# Testing a geminal overlap with its own coefficients

Many would rule out a check in which both sides use the same projection coefficients: a wrong coefficient, they expect, will spoil both results alike. For the geminal overlap in MP2-F12 this expectation fails for one class of errors and holds for another. The next calculation should separate the two.

The test case is the 2s² pair of beryllium (RHF/cc-pVDZ), with $f=-e^{-\gamma r_{12}}/\gamma$ and $\gamma=1\ \mathrm{bohr}^{-1}$. Strong orthogonality removes from $f|2s2s\rangle$ every component with an electron in an occupied orbital or with both electrons in the orbital basis. The removed part has length $c$, and the squared norm of what is kept is the overlap $X$. The 8% error in the drawing is imposed.

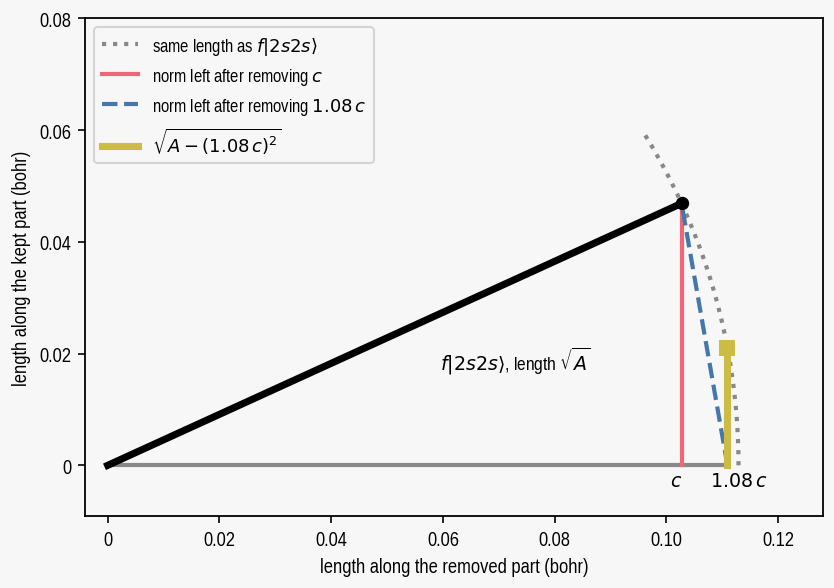

## Why the shared error shows

The blue and yellow lines start from the same wrong foot, $1.08\,c$. Blue ends at the black point, because it subtracts the wrong projection from the actual function. Yellow ends on the dotted arc, because it knows only the function's length, $\sqrt A$, with $A=\langle 2s2s|f^2|2s2s\rangle$. Compare each with the salmon line: one hardly changes, while the other loses more than half its length. Where the arc meets the horizontal axis, the subtraction gives $X=0$; the ratio of that position to $c$ is the largest scale error it survives.

For many coefficients, let $\mathbf b$ be the correct vector, with $|\mathbf b|=c$, and $\tilde{\mathbf b}=\mathbf b+\mathbf d$ the one used. Then

$$
\begin{aligned}
X_{\rm res}&=X+|\mathbf d|^2,\\
X_{\rm sub}&=X-2\,\mathbf b\cdot\mathbf d-|\mathbf d|^2,\\
\Delta&=X_{\rm res}-X_{\rm sub}=2\,\tilde{\mathbf b}\cdot\mathbf d .
\end{aligned}
$$

The mismatch $\Delta$ is first order in any error along $\mathbf b$. It vanishes when $\mathbf d$ is perpendicular to $\tilde{\mathbf b}$, and omitted coefficients do exactly that. The drawing contains the extreme case: move the foot to the origin, and both constructions return the full black line.

## The runs

Compute $X_{\rm sub}$ from the integrals. Compute $X_{\rm res}$ by building the residual function on a real-space grid, with the analytic $f$ and the same $\tilde{\mathbf b}$, then integrating its square. Do not expand that square and take the cross term from $\tilde{\mathbf b}$ as well: this turns blue into yellow, and the check becomes circular.

Start with three deliberate faults. The predicted changes, in $10^{-4}\ \mathrm{bohr}^2$, are:

| fault | $X_{\rm sub}$ | $X_{\rm res}$ | $\Delta$ |
|---|---:|---:|---:|
| all coefficients × 1.01 | −2.12 | +0.01 | +2.13 |
| all coefficients × 0.99 | +2.10 | +0.01 | −2.09 |
| occupied–complementary coefficients set to zero | +1.69 | +1.69 | 0 |

The last two rows are the decisive pair. They raise $X_{\rm sub}$ by similar amounts, yet only the scaling fault produces a mismatch.

Next, replace $f$ by a fitted geminal in the sums alone, keeping $A$ and the grid function exact. Record $\Delta$ and, from the unfitted coefficients, $\mathbf b\cdot\mathbf d$ and $|\mathbf d|^2$ separately. This shows whether the fit mainly rescales the removed part or turns it; a single value of $\Delta$ cannot tell.

A grid accurate to $10^{-7}\ \mathrm{bohr}^2$ is a sensible target. At that level $\Delta$ resolves a uniform coefficient error of about $5\times10^{-6}$, whereas the change in $X_{\rm res}$ alone would reveal only about $3\times10^{-3}$.

Finally, repeat the third fault with the occupied projections in $X_{\rm res}$ evaluated directly in real space, without a complementary basis. The missing coefficients are then no longer shared, and a mismatch of $-1.69\times10^{-4}\ \mathrm{bohr}^2$ should appear. If it does, use the shared-coefficient test for integral and fitting errors, and this independent projection for the completeness of the complementary basis.